Two slightly conducting layers are pressed together and held at a steady voltage. Free charge usually collects where they meet. Layer 1 is dense titanium dioxide; which of three materials should be layer 2 to keep that charge small? The curves come from a model in which both layers are uniform and obey Ohm's law, with rounded permittivities and the conductivity of layer 2 varied freely.

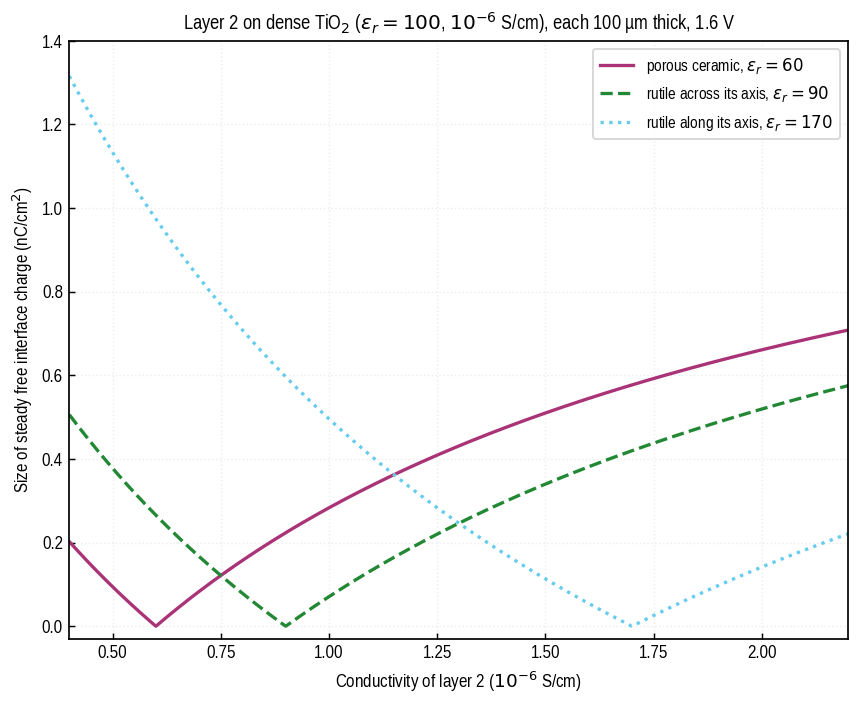

The horizontal axis shows the conductivity of layer 2, from 0.4 to 2.2 in units of $10^{-6}$ S/cm. The vertical axis shows the size of the interface charge, without its sign, from 0 to 1.4 nC/cm².

Each of the three curves falls to a sharp point at zero, then rises again, ever less steeply. The solid magenta curve (porous ceramic) touches zero at 0.6, the dashed green one (rutile across its axis) at 0.9, and the dotted light blue one (rutile along its axis) at 1.7. At the left edge magenta is lowest, near 0.2, and blue highest, near 1.3. At the right edge the order is reversed: blue is near 0.2 and magenta near 0.7.

The lowest curve marks the best choice. That is porous ceramic up to about 0.75, rutile across its axis from there to about 1.3, and rutile along its axis beyond. Magenta and blue also cross, but above the green curve, so that crossing doesn't change the winner. Switching this way keeps the charge to about 0.25 at most, where green and blue cross; green alone reaches nearly 0.6, the others more.

The charge vanishes when permittivity divided by conductivity is the same in both layers. Layer 1 has relative permittivity 100 and conductivity 1.0, so a layer 2 with permittivity 60 needs conductivity 0.6. On either side of this match the charge has opposite signs; plotting only its size folds the curve into a point.

The changeovers follow too. At a given conductivity, all three choices carry the same current, so the permittivity nearest the matching value wins. Two choices therefore tie exactly halfway between their zeros: $(0.6+0.9)/2=0.75$ and $(0.9+1.7)/2=1.3$.